\section{Field-limited gate voltage of a Schottky p-GaN gate}

A Schottky p-GaN gate places two junctions in series between the gate metal and the electron channel. The upper one is the metal/p-GaN contact. The lower one is the p-GaN/AlGaN/GaN junction. A positive gate voltage biases the upper junction in reverse and the lower one in the forward direction. The reverse-biased contact carries a depletion layer whose field peaks at the metal. If a design field $\mathcal{E}_m$ is set for this peak, a largest gate voltage follows. It is derived here from Poisson's equation and from the positions of the Fermi levels.

\subsection{Premises and conventions}

The coordinate $x$ starts at the metal, $x=0$, and points down into the semiconductor. The p-GaN layer occupies $0<x<t_p$. The field $\mathcal{E}$ is counted positive when it points towards larger $x$, and $\phi$ is the electrostatic potential, so that $\mathcal{E}=-d\phi/dx$. The elementary charge $q$ is positive. The permittivity of the p-GaN is $\varepsilon=\varepsilon_r\varepsilon_0$. The premises are as follows.

\begin{enumerate}
\item All quantities under the gate depend on $x$ alone. Source and drain are at the same potential, and the channel has the Fermi level of the source.
\item The polarisation of the p-GaN is uniform, and so is $\varepsilon$.
\item The layer $0<x<W$ below the metal is depleted: it holds ionised acceptors of uniform density $N_A$ and no mobile charge. At $x=W$ it ends abruptly at a neutral region in which the field is zero.
\item The lower junction has its own depletion layer, whose width inside the p-GaN does not exceed $w_p$ at any gate voltage considered. The two depletion layers do not meet, so a neutral region separates them.
\item The Fermi level of the holes is flat across the neutral region. The voltage drop in that region is thereby set to zero.
\item The hole barrier $\Phi_B$ of the metal contact does not depend on the voltage.
\item The gate is in a steady state.
\end{enumerate}

The density $N_A$ is the density of acceptors that are ionised inside the depletion layer, since this is the charge that enters Poisson's equation. The design criterion is that the field in the upper depletion layer may nowhere exceed $\mathcal{E}_m$.

\subsection{Field in the upper depletion layer}

Gauss's law for the displacement $D=\varepsilon\mathcal{E}+P$ reads $dD/dx=\rho$, where $\rho$ is the density of free and ionised-dopant charge. The polarisation $P$ is uniform inside the p-GaN, so $dP/dx=0$ and it drops out of the equation there. Polarisation charge at the metal interface sits at $x=0$, outside the open interval $0<x<W$. The boundary condition used below is set at the other end of the interval, so this sheet charge does not enter the field inside the layer.

An ionised acceptor carries the charge $-q$. Hence
\begin{equation}
\frac{d\mathcal{E}}{dx}=-\frac{qN_A}{\varepsilon},\qquad 0<x<W .
\label{eq:poisson}
\end{equation}
The field vanishes at the edge of the neutral region, $\mathcal{E}(W)=0$. Integration of Eq.~(\ref{eq:poisson}) from $x$ to $W$ gives
\begin{equation}
0-\mathcal{E}(x)=-\frac{qN_A}{\varepsilon}(W-x),
\end{equation}
and therefore
\begin{equation}
\mathcal{E}(x)=\frac{qN_A}{\varepsilon}(W-x).
\label{eq:field}
\end{equation}
The field is positive: it points from the metal into the semiconductor. It falls linearly with $x$, so its largest value is the limit at the metal,
\begin{equation}
\mathcal{E}_s=\mathcal{E}(0^+)=\frac{qN_AW}{\varepsilon}.
\label{eq:peak}
\end{equation}
Solved for the width, this is
\begin{equation}
W=\frac{\varepsilon\mathcal{E}_s}{qN_A}.
\label{eq:width}
\end{equation}

\subsection{Potential drop expressed by the peak field}

Let $\psi_s=\phi(0)-\phi(W)$ be the potential of the semiconductor surface relative to the neutral p-GaN. From $\mathcal{E}=-d\phi/dx$,
\begin{equation}
\psi_s=\int_0^W\mathcal{E}(x)\,dx
=\frac{qN_A}{\varepsilon}\left[Wx-\frac{x^2}{2}\right]_0^W
=\frac{qN_AW^2}{2\varepsilon}.
\label{eq:psiW}
\end{equation}
Insertion of Eq.~(\ref{eq:width}) removes the width:
\begin{equation}
\psi_s=\frac{qN_A}{2\varepsilon}\,\frac{\varepsilon^2\mathcal{E}_s^2}{q^2N_A^2}
=\frac{\varepsilon\mathcal{E}_s^2}{2qN_A}.
\label{eq:psiE}
\end{equation}
The same quantity can be written $\psi_s=\mathcal{E}_sW/2$, the area of the triangle under the field profile.

\subsection{Built-in voltage and reverse voltage}

The drop $\psi_s$ is an electrostatic potential difference. The voltage applied to a junction is a difference of Fermi levels. The valence-band edge connects the two. Its energy $E_V(x)$ follows the electron energy $-q\phi(x)$ up to a constant, so
\begin{equation}
E_V(W)-E_V(0)=q\left[\phi(0)-\phi(W)\right]=q\psi_s .
\label{eq:bands}
\end{equation}

Let $E_{Fm}$ be the Fermi level of the metal and $E_{Fp}$ that of the holes in the neutral p-GaN. The hole barrier at the contact and the position of the Fermi level in the neutral region are defined by
\begin{equation}
\Phi_B=E_{Fm}-E_V(0),\qquad \zeta=E_{Fp}-E_V(W).
\label{eq:barriers}
\end{equation}
Both are energies. The voltage $V_S$ across the Schottky junction is counted positive when the metal is positive relative to the p-GaN. A positive voltage lowers the energy of electrons, which gives
\begin{equation}
E_{Fm}=E_{Fp}-qV_S .
\label{eq:vs}
\end{equation}
Equations (\ref{eq:barriers}) and (\ref{eq:vs}) yield
\begin{align}
E_V(W)-E_V(0)&=(E_{Fp}-\zeta)-(E_{Fm}-\Phi_B)\nonumber\\
&=qV_S+\Phi_B-\zeta .
\end{align}
Comparison with Eq.~(\ref{eq:bands}) gives
\begin{equation}
\psi_s=V_S+V_{bi},\qquad V_{bi}=\frac{\Phi_B-\zeta}{q}.
\label{eq:vbi}
\end{equation}
The built-in voltage $V_{bi}$ is the drop present at $V_S=0$. It is taken positive here, which means that the contact is depleted at zero bias. A positive $V_S$ adds to this drop and widens the depletion layer, so it is a reverse voltage. Part of the drop that the design field permits is thus taken up before any voltage is applied. This is the origin of the minus sign in front of $V_{bi}$ in the final result.

\subsection{The two junctions in series}

Let $E_{Fn}$ be the Fermi level of the channel, which is also that of the source. The gate voltage $V_G$ is measured from the source, and $V_p$ is the voltage across the lower junction, positive when the p-GaN is positive relative to the channel:
\begin{equation}
E_{Fm}=E_{Fn}-qV_G,\qquad E_{Fp}=E_{Fn}-qV_p .
\label{eq:levels}
\end{equation}
Subtraction gives $E_{Fp}-E_{Fm}=q(V_G-V_p)$. By Eq.~(\ref{eq:vs}) the left side equals $qV_S$, so
\begin{equation}
V_G=V_S+V_p .
\label{eq:series}
\end{equation}
The voltage $V_p$ is a separation of Fermi levels, like $V_S$ and $V_G$. It differs from the electrostatic drop across the lower junction, which also contains the built-in potential of that junction. This contribution needs no separate term in Eq.~(\ref{eq:series}), because the sum was formed with Fermi levels.

Equations (\ref{eq:psiE}), (\ref{eq:vbi}) and (\ref{eq:series}) combine to
\begin{equation}
V_G=V_p+\frac{\varepsilon\mathcal{E}_s^2}{2qN_A}-V_{bi}.
\label{eq:vgfield}
\end{equation}
Solved for the peak field, this reads
\begin{equation}
\mathcal{E}_s=\sqrt{\frac{2qN_A\,(V_G-V_p+V_{bi})}{\varepsilon}} .
\label{eq:inverse}
\end{equation}

\subsection{From a field limit to a voltage limit}

Equation (\ref{eq:vgfield}) relates the gate voltage to the peak field at one operating point. To turn the condition $\mathcal{E}_s\le\mathcal{E}_m$ into an upper limit on $V_G$, it must be shown that a larger gate voltage goes with a larger peak field. This needs an argument, since $V_p$ changes with the gate voltage too.

In a one-dimensional steady state, charge conservation makes the total current density the same in every plane. Let $J_S(V_S)$ be the reverse current density of the Schottky junction and $J_p(V_p)$ the forward current density of the lower junction, both counted positive from the gate to the channel. Then
\begin{equation}
J_S(V_S)=J_p(V_p).
\label{eq:current}
\end{equation}
Two properties of these characteristics are taken as premises. The function $J_S$ does not decrease with $V_S$. The function $J_p$ is continuous, increases strictly with $V_p$ and reaches every value that $J_S$ takes in the range considered. Both vanish at zero voltage.

Under these premises $J_p$ can be inverted, and Eq.~(\ref{eq:current}) fixes $V_p$ as a function $g$ of $V_S$. An increase of $V_S$ does not lower the current, and so it does not lower $V_p$: the function $g$ is non-decreasing. For two reverse voltages $V_S''>V_S'\ge 0$ the corresponding gate voltages therefore satisfy
\begin{equation}
V_G''-V_G'=(V_S''-V_S')+\left[g(V_S'')-g(V_S')\right]\ge V_S''-V_S'>0 .
\label{eq:monotone}
\end{equation}
The gate voltage increases strictly with $V_S$. By Eqs.~(\ref{eq:psiE}) and (\ref{eq:vbi}) the peak field also increases strictly with $V_S$. Hence $V_G$ and $\mathcal{E}_s$ rise together, and the condition $\mathcal{E}_s\le\mathcal{E}_m$ is equivalent to $V_G\le V_{G,\max}$, where $V_{G,\max}$ is the gate voltage at which $\mathcal{E}_s=\mathcal{E}_m$.

\subsection{Result and its conditions}

Setting $\mathcal{E}_s=\mathcal{E}_m$ in Eq.~(\ref{eq:vgfield}) gives
\begin{equation}
\boxed{\,V_{G,\max}=V_p+\frac{\varepsilon\mathcal{E}_m^2}{2qN_A}-V_{bi}\,}
\label{eq:result}
\end{equation}
with $V_p$ taken at the operating point where the field limit is reached.

Two conditions accompany the result. The first is that the contact is under reverse bias at the limit, $V_S\ge 0$. By Eq.~(\ref{eq:vbi}) this means $\varepsilon\mathcal{E}_m^2/(2qN_A)\ge V_{bi}$, or
\begin{equation}
\mathcal{E}_m\ge\mathcal{E}_0=\sqrt{\frac{2qN_AV_{bi}}{\varepsilon}} .
\label{eq:e0}
\end{equation}
Here $\mathcal{E}_0$ is the peak field at $V_G=0$, where $V_S$ and $V_p$ both vanish.

The second condition is that the depletion layer fits into the p-GaN. Its width at the limit follows from Eq.~(\ref{eq:width}). With $d=t_p-w_p$ for the thickness left by the lower junction, the neutral region is preserved if
\begin{equation}
W_m=\frac{\varepsilon\mathcal{E}_m}{qN_A}<d .
\label{eq:room}
\end{equation}
Since $W$ grows with $V_S$, this inequality at the limit secures the neutral region at all smaller gate voltages as well.

\subsection{Dependence on design field and acceptor density}

Let the design field be raised from $\mathcal{E}_m$ to $\mathcal{E}_m+\delta$ with $V_p$ and $V_{bi}$ held fixed. The change of the limit is
\begin{equation}
\Delta V_{G,\max}=\frac{\varepsilon\left[(\mathcal{E}_m+\delta)^2-\mathcal{E}_m^2\right]}{2qN_A}
=W_m\delta+\frac{\varepsilon\delta^2}{2qN_A}.
\label{eq:delta}
\end{equation}
To first order in $\delta$, the gain in voltage is the gain in field multiplied by the depletion width.

The acceptor density acts in the opposite direction. At fixed $\mathcal{E}_m$ the charge per area in the depletion layer is fixed at $qN_AW_m=\varepsilon\mathcal{E}_m$. A smaller $N_A$ spreads this charge over a greater width, and the area under the field profile grows. The thickness of the layer bounds this gain. With $d$, $V_p$ and $V_{bi}$ held fixed, Eq.~(\ref{eq:room}) requires
\begin{equation}
N_A>N_d=\frac{\varepsilon\mathcal{E}_m}{qd}.
\label{eq:nd}
\end{equation}
As $N_A$ approaches $N_d$ from above, the drop approaches
\begin{equation}
\frac{\varepsilon\mathcal{E}_m^2}{2qN_d}=\frac{\mathcal{E}_md}{2},
\end{equation}
so that within the premises
\begin{equation}
V_{G,\max}<V_p+\frac{\mathcal{E}_md}{2}-V_{bi}.
\label{eq:ceiling}
\end{equation}
This upper bound contains the available thickness in place of the doping.

\subsection{Non-uniform doping and an undoped spacer}

The factor $1/2$ in the result belongs to the uniform acceptor density. For a density $N(x)$ that varies with depth, Eq.~(\ref{eq:poisson}) integrates to
\begin{equation}
\mathcal{E}(x)=\frac{q}{\varepsilon}\int_x^W N(x')\,dx' .
\end{equation}
The drop is the integral of this field over $0<x<W$. In the double integral each depth $x'$ contributes for all $x$ between $0$ and $x'$. Exchange of the order of integration then gives
\begin{equation}
\psi_s=\frac{q}{\varepsilon}\int_0^W dx\int_x^W N(x')\,dx'
=\frac{q}{\varepsilon}\int_0^W x'N(x')\,dx' .
\label{eq:moment}
\end{equation}
The peak field is set by the total acceptor charge per area, and the drop is set by its first moment. For a given peak field, acceptors farther from the metal support a larger voltage.

An undoped GaN spacer of thickness $s$ between the metal and the uniformly doped region shows this directly. The spacer is taken to be free of charge, and the depleted part of the doped region extends from $s$ to $s+W_m$. Equation (\ref{eq:moment}) gives
\begin{equation}
\psi_s=\frac{qN_A}{\varepsilon}\int_s^{s+W_m}x\,dx
=\mathcal{E}_ms+\frac{\varepsilon\mathcal{E}_m^2}{2qN_A}.
\label{eq:spacer}
\end{equation}
With the other terms held fixed, the spacer raises the gate-voltage limit by $\mathcal{E}_ms$. The room condition becomes $s+W_m<d$. For $s=0$ the uniform result is recovered.

\subsection{Numerical illustration}

Consider a model p-GaN gate with an ionised acceptor density of 10¹⁸ cm$^{-3}$ and a design field of 2 × 10⁶ V/cm. The remaining parameters are assumed: a relative permittivity $\varepsilon_r=9$, a hole barrier $\Phi_B=2.0$ eV, a Fermi level $\zeta=0.2$ eV above the valence-band edge in the neutral p-GaN, and a voltage $V_p=1.5$ V across the lower junction at the field limit. The assumed layer thickness is $t_p=150$ nm, of which the lower depletion layer takes at most an assumed $w_p=20$ nm.

The built-in voltage from Eq.~(\ref{eq:vbi}) is $V_{bi}=1.80$ V. The depletion width at the limit, from Eq.~(\ref{eq:room}), is
\begin{equation}
W_m=\frac{\varepsilon\mathcal{E}_m}{qN_A}=99.5\ \mathrm{nm}.
\end{equation}
The available thickness is $d=130$ nm. It exceeds $W_m$, so the neutral region is preserved. The drop across the upper depletion layer is
\begin{equation}
\frac{\varepsilon\mathcal{E}_m^2}{2qN_A}=9.95\ \mathrm{V}.
\end{equation}
It exceeds $V_{bi}$, so the contact is under reverse bias, with $V_S=8.15$ V. The largest gate voltage of the model is
\begin{equation}
V_{G,\max}=V_p+\frac{\varepsilon\mathcal{E}_m^2}{2qN_A}-V_{bi}=9.65\ \mathrm{V}.
\end{equation}

The acceptor density $N_A$ is varied in the plot of $V_{G,\max}$, with the design field held at 2 × 10⁶ V/cm, $V_p$ at 1.5 V, $V_{bi}$ at 1.80 V and the available thickness $d$ at 130 nm. The limit falls as $N_A$ grows, most steeply at low density. Towards the left end, where $N_A$ approaches $N_d=7.65 \times 10^{17}$ cm$^{-3}$, it approaches the upper bound of 12.7 V from Eq.~(\ref{eq:ceiling}).

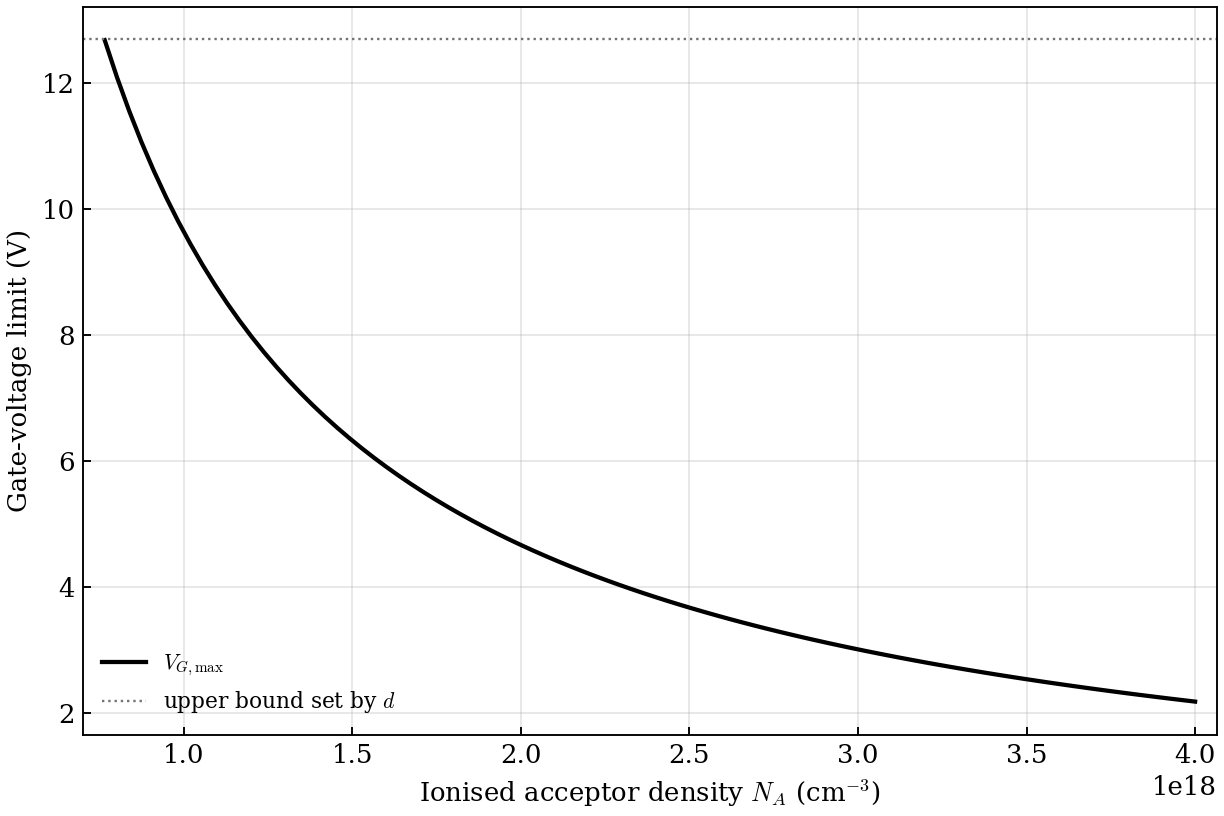

